## The meniscus angle and the reach of a curing underfill

A resin drawn by capillarity between a die and a substrate has a finite reach if it cures while it flows. The derivation of that reach gives the moving meniscus the contact angle of a resting one. Here that assumption is dropped, and the first correction is derived.

### Where the assumption enters

Model the gap as two smooth parallel plates a distance $h$ apart, with the same equilibrium contact angle $\theta<90^\circ$ on both. Resin enters along one edge from a reservoir at ambient pressure, and the front stays straight. The flow is Newtonian and slow, with inertia, gravity, bumps and the viscosity of air left out. All the resin has the same age $t$, counted from the start of filling, and its viscosity during isothermal cure is

$$\mu(t)=\mu_0e^{t/\tau}.$$

For a filled length $L$ and a pressure drop $\Delta p$, Poiseuille flow has the mean velocity

$$v=\frac{dL}{dt}=\frac{h^2}{12\mu}\,\frac{\Delta p}{L}.$$

If the meniscus meets the plates at an angle $\theta_d$, measured through the liquid, the Laplace pressure is $\Delta p=2\gamma\cos\theta_d/h$, where $\gamma$ is the surface tension. Hence

$$\frac{6L}{h}\,\mu v=\gamma\cos\theta_d. \tag{1}$$

**The assumption is $\theta_d=\theta$.** It makes the driving pressure constant, and (1) integrates from $L(0)=0$ to

$$L^2=L_{\max}^2\left(1-e^{-t/\tau}\right),\qquad L_{\max}=\sqrt{\frac{h\gamma\cos\theta\,\tau}{3\mu_0}}. \tag{2}$$

The front approaches $L_{\max}$ as $t\to\infty$ and does not pass it.

### The drag of a moving contact line

When a contact line advances, each unit of newly wetted wall area releases the energy $\gamma\cos\theta$, by Young's law. The share $\gamma\cos\theta_d$ drives the channel flow, as (1) shows. For a meniscus of steady shape, the rest is dissipated near the line. Per unit length of line,

$$\gamma(\cos\theta-\cos\theta_d)\,v=\text{dissipation rate near the line}. \tag{3}$$

To find the right side to leading order, treat the liquid near the line as a wedge of angle $\theta$. Use polar coordinates $(r,\varphi)$ centred on the line and moving with it. The wall, at $\varphi=0$, then slides at speed $v$ into the liquid. The free surface, at $\varphi=\theta$, carries no shear stress, and no liquid crosses either boundary.

Write the stream function as $\psi=r\,v f(\varphi)$, with $u_r=vf'$ and $u_\varphi=-vf$. Stokes flow requires $f''''+2f''+f=0$, and the boundary conditions are $f(0)=f(\theta)=f''(\theta)=0$ and $f'(0)=1$. The solution is

$$f=\frac{\theta\sin\varphi-\varphi\sin\theta\cos(\theta-\varphi)}{\theta-\sin\theta\cos\theta}.$$

Since $u_r$ does not depend on $r$, the dissipation comes from shear alone. Its density is $\mu v^2(f+f'')^2/r^2$, with

$$f+f''=-\frac{2\sin\theta\,\sin(\theta-\varphi)}{\theta-\sin\theta\cos\theta}.$$

Integration over the angle, and over $r$ from an inner cutoff $r_i$ to an outer cutoff $r_o$, gives the rate $\kappa\mu v^2$, where

$$\kappa=\frac{2\sin^2\theta}{\theta-\sin\theta\cos\theta}\,\Lambda,\qquad \Lambda=\ln\frac{r_o}{r_i}. \tag{4}$$

The inner cutoff is needed because the integral diverges logarithmically at $r=0$. Equation (3) now becomes

$$\gamma(\cos\theta-\cos\theta_d)=\kappa\mu v. \tag{5}$$

The moving angle therefore exceeds the equilibrium angle, and the driving pressure is lower than assumed.

### The first correction

Adding (1) and (5) eliminates $\theta_d$:

$$(L+b)\frac{dL}{dt}=\frac{h\gamma\cos\theta}{6\mu(t)},\qquad b=\frac{\kappa h}{6}. \tag{6}$$

The line drag acts like an extra length $b$ of filled channel. Integration gives

$$L^2+2bL=L_{\max}^2\left(1-e^{-t/\tau}\right). \tag{7}$$

As $t\to\infty$, the positive root is $L_\infty=\sqrt{L_{\max}^2+b^2}-b$. To first order in $b/L_{\max}$,

$$\boxed{L_\infty\simeq L_{\max}-\frac{\kappa h}{6}} \tag{8}$$

The shortfall contains neither $\tau$ nor $\mu_0$. The reason follows from dividing (1) by the sum of (1) and (5):

$$\frac{\cos\theta_d}{\cos\theta}=\frac{L}{L+b}. \tag{9}$$

Viscosity has cancelled. As the resin thickens, the front slows in inverse proportion at a given $L$, so the product $\mu v$ and the angle depend on position alone.

Equation (9) also sets the condition for the linear treatment: $b/L$ must be small. This fails in the first stretch of travel, whose length is of order $b$. If the extra length there remains of order $b$, that stretch changes the left side of (7) by order $b^2$, which is second order. Further along, quadratic terms in the drag law alter the extra length by order $b^2/L$. Their integral is of order $b^2\ln(L/b)$, which is also small compared with $bL$ when $b\ll L$.

### Size under the die

Consider a snap-cure epoxy at 120 °C with $\tau=$ 60 s, filling from one edge under a die of length $\ell=$ 15 mm. The other inputs are assumed parameters of a model underfill at this temperature.

| Assumed quantity | Value |
|---|---:|
| Gap $h$ | 50 µm |
| Surface tension $\gamma$ | 0.03 N/m |
| Equilibrium angle $\theta$ | 30° |
| Initial viscosity $\mu_0$ | 0.1 Pa s |
| Inner cutoff $r_i$ | 1 nm |

The outer cutoff is set to $r_o=h/2$, which is also a model choice. Equation (4) then gives $\Lambda=$ 10.1 and $\kappa=$ 55.9.

| Result | Equilibrium angle kept | With line drag |
|---|---:|---:|
| Final reach, mm | 16.12 | 15.65 |
| Time to reach the far edge, s | 121 | 151 |

The reach falls by $b=$ 0.466 mm, or 2.89 percent. Changing $r_o/r_i$ by a factor of ten changes this shortfall by 0.106 mm. At the far edge, (9) gives a moving angle of 32.9°.

In this model the front still crosses the die, but the filling time rises by 25.5 percent. That relative change is larger than the change in reach, and (7) shows why. Setting $L=\ell$ gives

$$t_{\text{fill}}=-\tau\ln\left(1-\frac{\ell^2+2b\ell}{L_{\max}^2}\right).$$

Differentiating at $b=0$ gives the initial rate of increase

$$\left.\frac{dt_{\text{fill}}}{db}\right|_{b=0}=\frac{2\ell\tau}{L_{\max}^2-\ell^2}.$$

The denominator shrinks as the die length approaches the reach. A small loss of driving pressure then has to be made up late in the cure, when the resin is thick and the front gains little length per second.

The plot below shows the filling time against die length for both treatments, with $\tau=$ 60 s, $h=$ 50 µm and the other inputs held at the values above. The curves lie close together for short dies and separate steeply as the die length approaches the reach. The vertical line marks the die of 15 mm, where the gap between them is already wide.

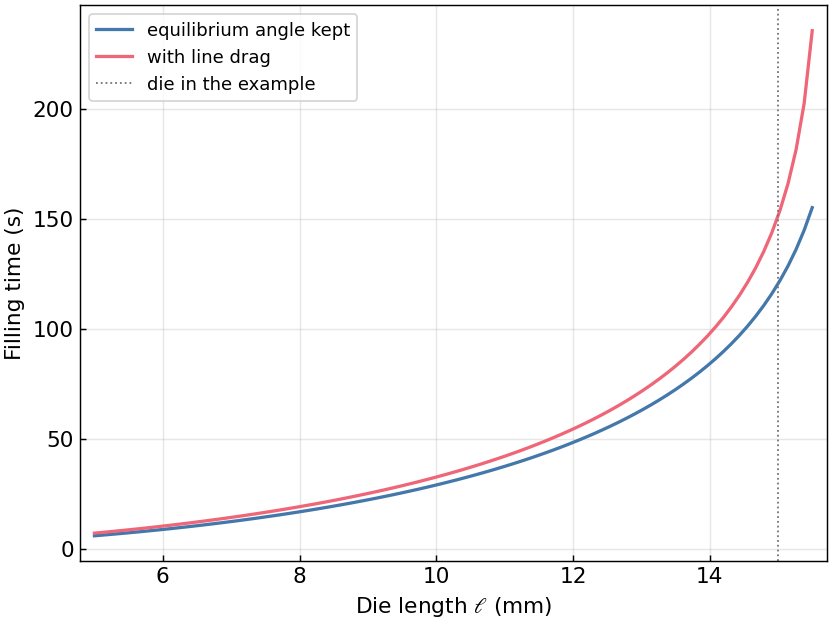

